# An electron's fading memory of its first direction

Release an electron 0.2 eV above the conduction-band edge of InGaAs, in a model where static alloy disorder is the only scatterer and no field acts. Scattering is elastic, so speed $v$ and scattering rate $\Gamma$ never change. Averaged over many histories, the first flight carries the electron $\ell=v/\Gamma$ forward.

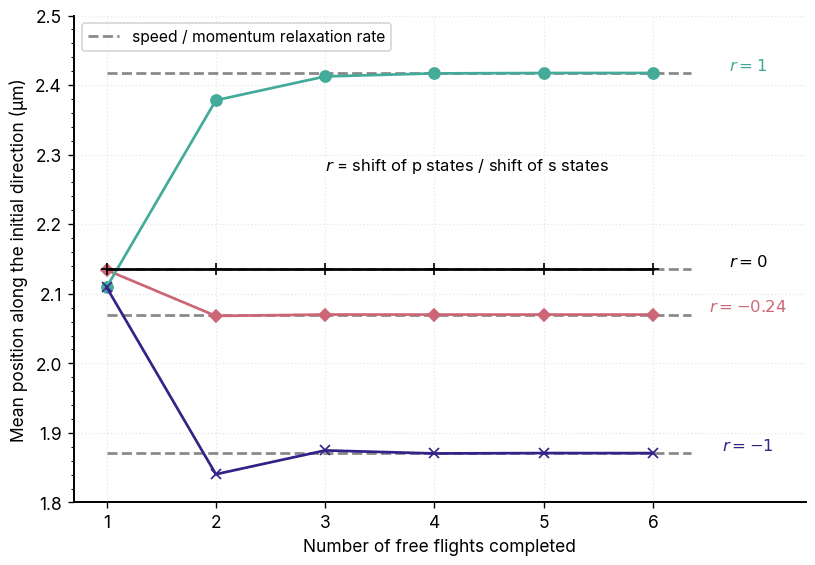

## The first flight

In an s-p band model without spin-orbit coupling, the state is 84% s and 16% p, with the p part pointing along the motion. Scattering through an angle $\theta$ therefore has an amplitude proportional to $A+rB\cos\theta$, where $A=0.84$, $B=0.16$ and $r$ is the ratio defined in the figure.

The rate needs the square of this, averaged over all directions. The cross term $2rAB\cos\theta$ averages to zero, leaving $A^2+r^2B^2/3$. The sign of $r$ has vanished, which is why the teal and dark blue curves share their first point.

## The flights that follow

The cross term still decides where the electron goes: mostly forward for $r>0$, mostly backward for $r<0$. Let $c$ be the mean of $\cos\theta$ per collision. Scattering is symmetric about the incoming direction, so each collision multiplies the mean forward component by $c$:

$$\langle x_n\rangle=\ell\,(1+c+c^2+\dots+c^{n-1}).$$

On the teal curve, the second flight adds about 0.27 µm to the initial 2.11 µm, so $c\approx0.13$. The dark blue curve takes an equal step down: $c\approx-0.13$.

The third flight adds $c^2\ell$, which is positive in both cases. Teal keeps climbing, while dark blue turns back and crosses its dashed line: two backward-biased collisions leave a slight forward bias.

The sum converges to

$$\frac{\ell}{1-c}=\frac{v}{\Gamma(1-c)}.$$

The denominator is the momentum relaxation rate, so each dashed line marks how far the electron gets, on average, before its initial direction is forgotten. For $r=-0.24$, a rough estimate for the real alloy, compare that line with the black one, where the disorder shifts only the s states. Shifting the p states the opposite way favours backward scattering and shortens the distance by about 3%.